# Tin exhaustion in a microbump with one or two reacting faces

I treat a flat tin cap of height $H$ and constant cross-section between two pillars of a metal A. On $s$ of its faces, with $s=1$ or $s=2$, the tin reacts to a single compound $\mathrm{A}_m\mathrm{Sn}_n$. For $s=1$ the other face is inert. My conventions are:

- $x$ is the compound thickness on each reacting face, and $h$ is the height of tin left.
- $V_c$ is the volume per mole of formula units $\mathrm{A}_m\mathrm{Sn}_n$. $V_\mathrm{Sn}$ and $V_\mathrm{A}$ are volumes per mole of atoms.
- Molar volumes are constant, the layers stay flat and free of voids, and all tin that leaves the cap enters the compound.
- The pillars hold enough A to finish the reaction, and exhaustion means $h=0$.

## Problem 1. How much tin does a compound layer cost?

A layer of thickness $x$ has grown on one face. Find the height of tin it has used.

**Solution.** Per unit area the layer holds $x/V_c$ moles of formula units. Each formula unit contains $n$ tin atoms, so the layer holds $nx/V_c$ moles of tin. As pure tin this amount had the height

$$
r\,x,\qquad r=\frac{nV_\mathrm{Sn}}{V_c}.
$$

The number $r$ is the height of tin used per height of compound made.

For copper pillars I use a model compound with assumed $m=$ 6 and $n=$ 5. Its assumed molar volume is $V_c=$ 118 cm³/mol, and for tin I assume $V_\mathrm{Sn}=$ 16 cm³/mol. These give $r=$ 0.678.

The meaning of $V_c$ matters here. If a volume $V_a$ is quoted per mole of atoms in the compound, then $V_c=(m+n)V_a$. Putting $V_a$ in the place of $V_c$ makes $r$ too large by the factor $m+n$, which is 11 for the model compound.

## Problem 2. Where does the parabolic law come from?

Atoms of A cross the compound by diffusion and react at the tin interface. Tin is immobile in the compound. Find $x(t)$ for a face that starts bare.

**Solution.** Let $c$ be the amount of A per volume of compound and $D$ its diffusion coefficient, which may depend on $c$. I assume local equilibrium at both interfaces, which fixes $c=c_p$ at the pillar and $c=c_t<c_p$ at the tin. I also assume a steady flux $J$, uniform across the layer, and a composition range so narrow that I can count atoms with the formula $\mathrm{A}_m\mathrm{Sn}_n$.

With $z$ running from the pillar to the tin, Fick's first law is $J=-D\,dc/dz$. Integrated over the layer it gives

$$
Jx=\int_{c_t}^{c_p}D\,dc\equiv K .
$$

The constant $K$ depends on temperature and on the two interface compositions, but not on $x$. At the tin interface, $m$ moles of arriving A make one mole of formula units, of volume $V_c$. Hence

$$
\frac{dx}{dt}=\frac{V_cJ}{m}=\frac{k}{x},\qquad k=\frac{V_cK}{m}.
$$

I separate the variables and start from $x(0)=0$:

$$
x^2=2kt .
$$

With this convention the factor 2 stands outside $k$. If a growth constant $k'$ is defined by $x^2=k't$ instead, then $k=k'/2$.

Neither $H$ nor $s$ enters $k$. Two equal faces at the same temperature therefore grow with the same $k$, and each grows as if the other were absent until the tin runs out.

## Problem 3. When is the tin gone?

Combine the tin balance with the growth law for $s$ equal faces.

**Solution.** Each face has used the tin height $rx$, so

$$
h=H-s\,r\,x .
$$

The tin is gone when each layer has reached

$$
X_s=\frac{H}{s\,r}=\frac{HV_c}{s\,n\,V_\mathrm{Sn}} .
$$

The growth law turns this thickness into a time:

$$
\boxed{\,t_s=\frac{X_s^2}{2k}=\frac{1}{2k}\left(\frac{HV_c}{s\,n\,V_\mathrm{Sn}}\right)^2\,}
$$

I check this by following the tin instead of the compound. From $h=H-srx$ and $dx/dt=k/x$,

$$
-\frac{dh}{dt}=\frac{s\,r\,k}{x}=\frac{s^2r^2k}{H-h}.
$$

The time needed to take $h$ from $H$ to zero is

$$
t_s=\int_0^H\frac{H-h}{s^2r^2k}\,dh=\frac{H^2}{2s^2r^2k},
$$

which is the boxed result again.

The height left at an earlier time follows from $x=\sqrt{2kt}$:

$$
\frac{h}{H}=1-\sqrt{\frac{t}{t_s}} .
$$

Half of the tin is gone at $t_s/4$. The second half takes three times as long as the first, because it must react through a thicker layer.

This form also gives a forecast from a single reading. If $h$ is measured at time $t$ on a bump that started with bare faces, then

$$
t_s=\frac{t}{(1-h/H)^2}.
$$

The forecast needs no value of $k$, $r$ or $s$, since all three are contained in the measured loss.

## Problem 4. Why is the gain four and not two?

Two faces consume tin twice as fast as one at any given time. Explain why the exhaustion time still falls to a quarter.

**Solution.** From the boxed result, with $H$ and $k$ unchanged,

$$
\frac{t_1}{t_2}=\left(\frac{X_1}{X_2}\right)^2=4 .
$$

A cut through the middle of the two-sided cap shows the same thing. By symmetry each half is a one-sided cap of height $H/2$, and the exhaustion time goes as the square of the height.

The rate argument fails at its last step. The rate of tin loss at time $t$ is

$$
-\frac{dh}{dt}=s\,r\sqrt{\frac{k}{2t}},
$$

and this is indeed twice as large for $s=2$. At $t_2$ the two-sided cap is empty and the one-sided cap has lost half its tin. The remaining half reacts at a falling rate and needs a further $3t_2$, so $t_1=4t_2$.

Time $t$, in units of $t_2$, runs along the horizontal axis, and the curves show the fraction of tin left, $h/H$, for one and two reacting faces that start bare, with the same $H$ and $k$. Where the two-sided curve reaches zero, the one-sided curve has only come down to one half. It then flattens further and meets zero at $t/t_2=4$.

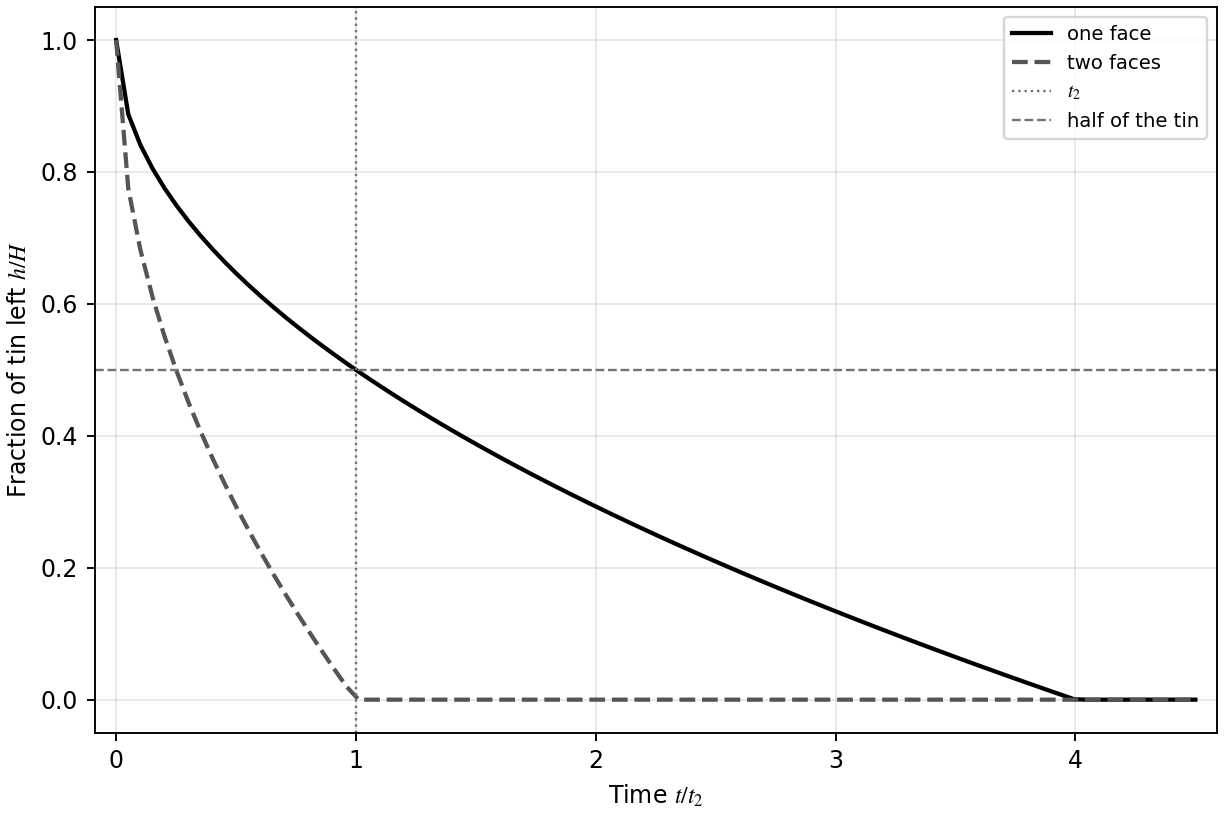

The factor thus carries the growth law in it. Suppose the law were $x^p=Ct$ with constants $p>0$ and $C$. The tin balance would still give $X_s\propto1/s$, and the time would be $X_s^p/C$. Then

$$
\frac{t_1}{t_2}=2^p .
$$

Growth limited by a constant interface rate has $p=1$ and gives a factor of two. The parabolic law has $p=2$ and gives four.

## Problem 5. What if the two faces are unequal?

The faces make the same compound but with growth constants $k_a$ and $k_b$. Both start bare. Find the exhaustion time $t_{ab}$.

**Solution.** The two layers add up to the compound that the tin can supply:

$$
\sqrt{2k_at_{ab}}+\sqrt{2k_bt_{ab}}=\frac{H}{r}.
$$

Solving for the time,

$$
t_{ab}=\frac{(H/r)^2}{2\left(\sqrt{k_a}+\sqrt{k_b}\right)^2}.
$$

Let $t_a$ and $t_b$ be the times that each face would need alone. Since $1/\sqrt{t_a}=r\sqrt{2k_a}/H$, and likewise for $b$, the result reads

$$
\frac{1}{\sqrt{t_{ab}}}=\frac{1}{\sqrt{t_a}}+\frac{1}{\sqrt{t_b}} .
$$

Inverse square roots of the times add. For $k_b=0$ I recover the one-sided bump, and for $k_b=k_a$ the factor of four.

As an example, let $k_b=k_a/4$. The second face grows half as thick as the first, and the pair finishes in $4/9$ of the time $t_a$. The last tin then lies off centre: the faster face has consumed $2/3$ of the cap and the slower face $1/3$.

## Problem 6. What does a layer left by reflow change?

At the start of the anneal each reacting face already carries a compound layer $x_0$. This layer obeys the same law $dx/dt=k/x$. Find the remaining time and the ratio between one and two faces.

**Solution.** Growth from $x_0$ to a final thickness $x_f$ takes

$$
t=\int_{x_0}^{x_f}\frac{x}{k}\,dx=\frac{x_f^2-x_0^2}{2k}.
$$

The value of $x_f$ depends on which tin height is called $H$.

**Count A: $H$ is the tin left when the anneal starts.** This tin adds $X_s$ to each layer, so $x_f=x_0+X_s$ and

$$
t_s^{A}=\frac{X_s(X_s+2x_0)}{2k},\qquad
\frac{t_1^{A}}{t_2^{A}}=4\,\frac{X_1+2x_0}{X_1+4x_0}.
$$

The old layer slows the reaction of the given tin. The ratio falls from 4 at $x_0=0$ towards 2 for $x_0\gg X_1$. In that limit the layer thickness hardly changes during the anneal, so the growth rate per face is nearly constant.

**Count B: $H$ is the tin before any reaction.** The layer $x_0$ has already taken its share of this tin, so $x_f=X_s$ and

$$
t_s^{B}=\frac{X_s^2-x_0^2}{2k},\qquad
\frac{t_1^{B}}{t_2^{B}}=4\,\frac{X_1^2-x_0^2}{X_1^2-4x_0^2}.
$$

This holds for $x_0<X_1/2$, which means that the two-sided cap still has tin. The ratio now lies above 4, because reflow took tin from two faces of one cap and from a single face of the other.

The same layer therefore lengthens the anneal in count A and shortens it in count B. I have to fix the count before I correct a time for reflow.

## Problem 7. How much pillar does the reaction use?

Find the height of A consumed by the time the tin is gone, and the change in height of the whole stack. All volume change is taken up along the height, and the faces start bare.

**Solution.** Each mole of formula units takes $m$ moles of A. The argument of Problem 1 gives a pillar loss of $mV_\mathrm{A}X_s/V_c$ per reacting face. With $X_s=HV_c/(snV_\mathrm{Sn})$, the loss over all reacting faces is

$$
L=\frac{mV_\mathrm{A}}{nV_\mathrm{Sn}}\,H .
$$

The total does not depend on $s$. A single reacting pillar supplies all of $L$, and each of two reacting pillars supplies $L/2$.

The stack gains the compound height $sX_s$ and loses the heights $H$ and $L$:

$$
\Delta=sX_s-H-L=\frac{V_c-nV_\mathrm{Sn}-mV_\mathrm{A}}{nV_\mathrm{Sn}}\,H .
$$

This too is independent of $s$. A second reacting face changes how soon the shrinkage or swelling is complete, but not its final size.

## Problem 8. A tin cap between two copper pillars

The cap is 10 µm high and is held at 150 °C. Find its exhaustion time with both copper faces reacting, and compare it with the same cap when one face is blocked by an inert barrier.

**Solution.** I keep the model compound of Problem 1. For its growth constant at this temperature I assume $k=$ 5 nm²/s, and for copper I assume $V_\mathrm{Cu}=$ 7 cm³/mol. The faces start bare. The times below belong to this model.

With both faces reacting, each layer must reach $X_2=H/(2r)=$ 7.38 µm. The boxed formula then gives

$$
t_2=\frac{X_2^2}{2k},
$$

which is 1510 hours, or 63.0 days. With one face blocked, the single layer must reach 14.8 µm, and the time rises to 6040 hours.

I add a checkpoint at 1000 hours. The tin used by then is $s\,r\sqrt{2kt}$, which is also the smallest cap that lasts until the checkpoint.

| Quantity | One face | Two faces |
|---|---|---|
| Final compound per reacting face (µm) | 14.8 | 7.38 |
| Exhaustion time (hours) | 6040 | 1510 |
| Exhaustion time (days) | 252 | 63.0 |
| Tin left at the checkpoint (µm) | 5.93 | 1.86 |
| Smallest cap that lasts to the checkpoint (µm) | 4.07 | 8.14 |
| Copper used per reacting pillar (µm) | 5.25 | 2.62 |

The smallest cap scales with $s$ and not with $s^2$. A two-sided bump needs twice the tin height of a one-sided bump to last equally long.

By the end the stack has become shorter by 0.500 µm in both cases.

Now I let reflow leave an assumed layer of $x_0=$ 1 µm on each reacting face. The two counts of Problem 6 give:

| Meaning of the cap height $H$ | One face (hours) | Two faces (hours) | Ratio |
|---|---|---|---|
| Tin left after reflow (count A) | 6860 | 1920 | 3.57 |
| Tin before reflow (count B) | 6020 | 1480 | 4.06 |

The bare-face time for two reacting pillars lies between the two counts. All these times scale as $1/k$ at fixed lengths and molar volumes, so another growth constant rescales every entry in hours by the same factor and leaves the ratios unchanged.